# Two sites, one electron: how do the doublets respond?

An excess electron shares two equivalent sites of a model gate oxide. Each site $i$ has one local oscillator of energy $\hbar\omega_0$, and zero-point energies are left out:

$$H=\hbar\omega_0\sum_i a_i^\dagger a_i-t\,(c_1^\dagger c_2+c_2^\dagger c_1)-g\hbar\omega_0\sum_i n_i(a_i+a_i^\dagger).$$

Here $t,g>0$, and the polaron energy is $E_p=g^2\hbar\omega_0$. The assumed parameters are $t=$ 0.1 $\hbar\omega_0$ and $g^2=$ 0.5.

## The starting point

**Pause.** Which combination of the oscillators cannot tell where the electron is?

It is the symmetric mode $(a_1+a_2)/\sqrt2$. Since $n_1+n_2=1$, it feels a constant force and lowers the energy by $E_p/2$. We keep it in its displaced ground state. With $a=(a_1-a_2)/\sqrt2$ and $\sigma_z=n_1-n_2$, the rest is a Rabi model:

$$H=\hbar\omega_0a^\dagger a-t\sigma_x-\frac{g\hbar\omega_0}{\sqrt2}\,\sigma_z(a+a^\dagger)-\frac{E_p}{2}.$$

The parity $\Pi=\sigma_x(-1)^{a^\dagger a}$ commutes with $H$, because both of its factors reverse the sign of the coupling term's own factor. In the sector $\Pi=p=\pm1$ the electron can be eliminated (Fulton–Gouterman):

$$H_p=\hbar\omega_0a^\dagger a-\frac{g\hbar\omega_0}{\sqrt2}(a+a^\dagger)-p\,t\,(-1)^{a^\dagger a}-\frac{E_p}{2}.$$

For $t=0$, the coordinate $x=(a+a^\dagger)/\sqrt2$ oscillates about $+g$ or $-g$, depending on the site. Both wells have levels $n\hbar\omega_0-E_p$. For $t\ll\hbar\omega_0$, hopping splits each pair in first order through the overlap of the displaced oscillator functions $\varphi_n$:

$$S_n=\int\varphi_n(x-g)\,\varphi_n(x+g)\,dx=e^{-g^2}L_n(2g^2).$$

Define the signed splitting as the energy of the antisymmetric combination of the two well states minus that of the symmetric one:

$$\Delta_n=2t\,e^{-g^2}L_n(2g^2).$$

Its magnitude is the doublet splitting. Since $L_0=1$ and $L_1(y)=1-y$, the starting values are $\Delta_0=$ 0.121 $\hbar\omega_0$ and $\Delta_1=0$.

## Change 1: stronger coupling

Raise $g^2$ to 0.6, with $t$ and $\hbar\omega_0$ fixed.

**Predict.** Does each doublet open or close?

*Reasoning.* The wells move apart. The overlap of the two Gaussians falls, so the $n=0$ doublet narrows. The $n=1$ functions have a node, and their overlap is proportional to $1-2g^2$. It passes from zero to negative values, so this doublet opens with the antisymmetric combination below.

*Calculation.* $\Delta_0$ falls by 9.52 percent to 0.110 $\hbar\omega_0$, while $\Delta_1$ becomes −0.0220 $\hbar\omega_0$. Stronger coupling closes one doublet and opens the other.

The plot below shows the first-order signed splittings $\Delta_0$ and $\Delta_1$ against $g^2$, with $t$ held at 0.1 $\hbar\omega_0$. Between the two marked couplings $\Delta_0$ shrinks but stays positive, while $\Delta_1$ starts from its zero crossing and becomes negative.

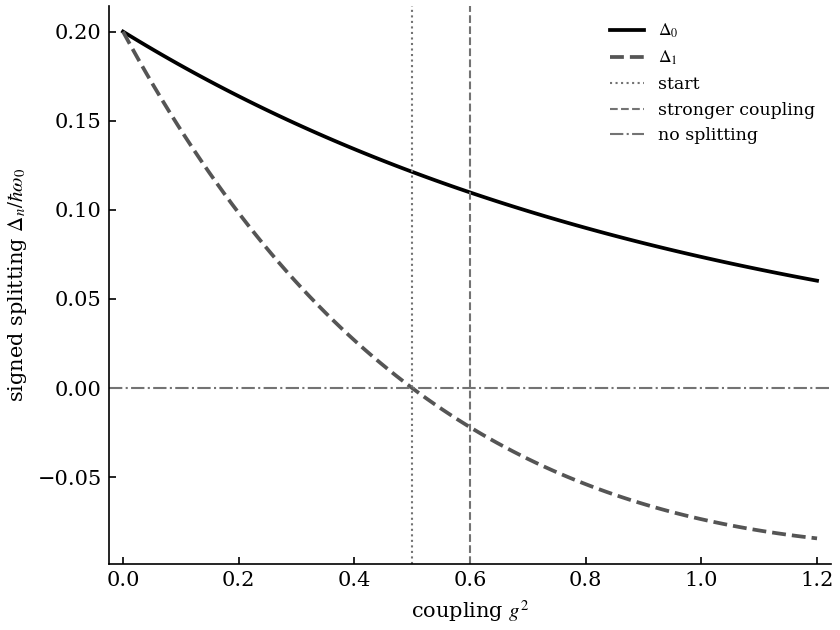

## Change 2: twice the hopping

Return to $g^2=$ 0.5 and double $t$.

**Predict.** Will the $n=1$ doublet open in proportion to $t$?

*Reasoning.* No: $t$ multiplies an overlap that is zero. The $n=0$ splitting doubles. To see what can remain for $n=1$, note that $H_p$ contains $t$ through the product $pt$. Exchanging the parities is therefore the same as reversing $t$, and $\Delta_n$ is odd in $t$. With the linear term gone, the series for $\Delta_1$ starts at $t^3$ or later. A cubic term grows by a factor of 8.

*Calculation.* In first order $\Delta_0$ rises to 0.243 $\hbar\omega_0$ and $\Delta_1$ stays zero. Diagonalising $H_p$ in the lowest 30 oscillator states gives a remainder in $\Delta_1$ that grows by a factor of 7.87.

## Change 3: a bias between the sites

Restore $t$ and add $(\varepsilon/2)\sigma_z$ with $\varepsilon=$ 0.02 $\hbar\omega_0$.

**Predict.** Which doublet responds more strongly?

*Reasoning.* The bias separates the two well states by $\varepsilon$, while hopping mixes them. Where mixing is absent, the full bias appears as a splitting. Where mixing is present, the two effects add in quadrature.

*Calculation.* For $\varepsilon,t\ll\hbar\omega_0$, each doublet is a two-level problem with diagonal elements $\pm\varepsilon/2$ and off-diagonal element $-\Delta_n/2$. Its splitting is

$$W_n=\sqrt{\varepsilon^2+\Delta_n^2}.$$

Thus $W_1$ rises from zero to 0.02 $\hbar\omega_0$, while $W_0$ grows by 1.35 percent. At this order the $n=1$ states each sit on one site.

## Check your predictions

The table gives splitting magnitudes in units of $\hbar\omega_0$. The diagonalised values use the same oscillator basis for every case.

| Case | $n=0$, formula | $n=0$, diagonalised | $n=1$, formula | $n=1$, diagonalised |
|---|---|---|---|---|
| Start | 0.1213 | 0.1204 | 0 | 0.0012 |
| Stronger coupling | 0.1098 | 0.1090 | 0.0220 | 0.0229 |
| Doubled hopping | 0.2426 | 0.2358 | 0 | 0.0095 |
| Bias | 0.1229 | 0.1221 | 0.0200 | 0.0198 |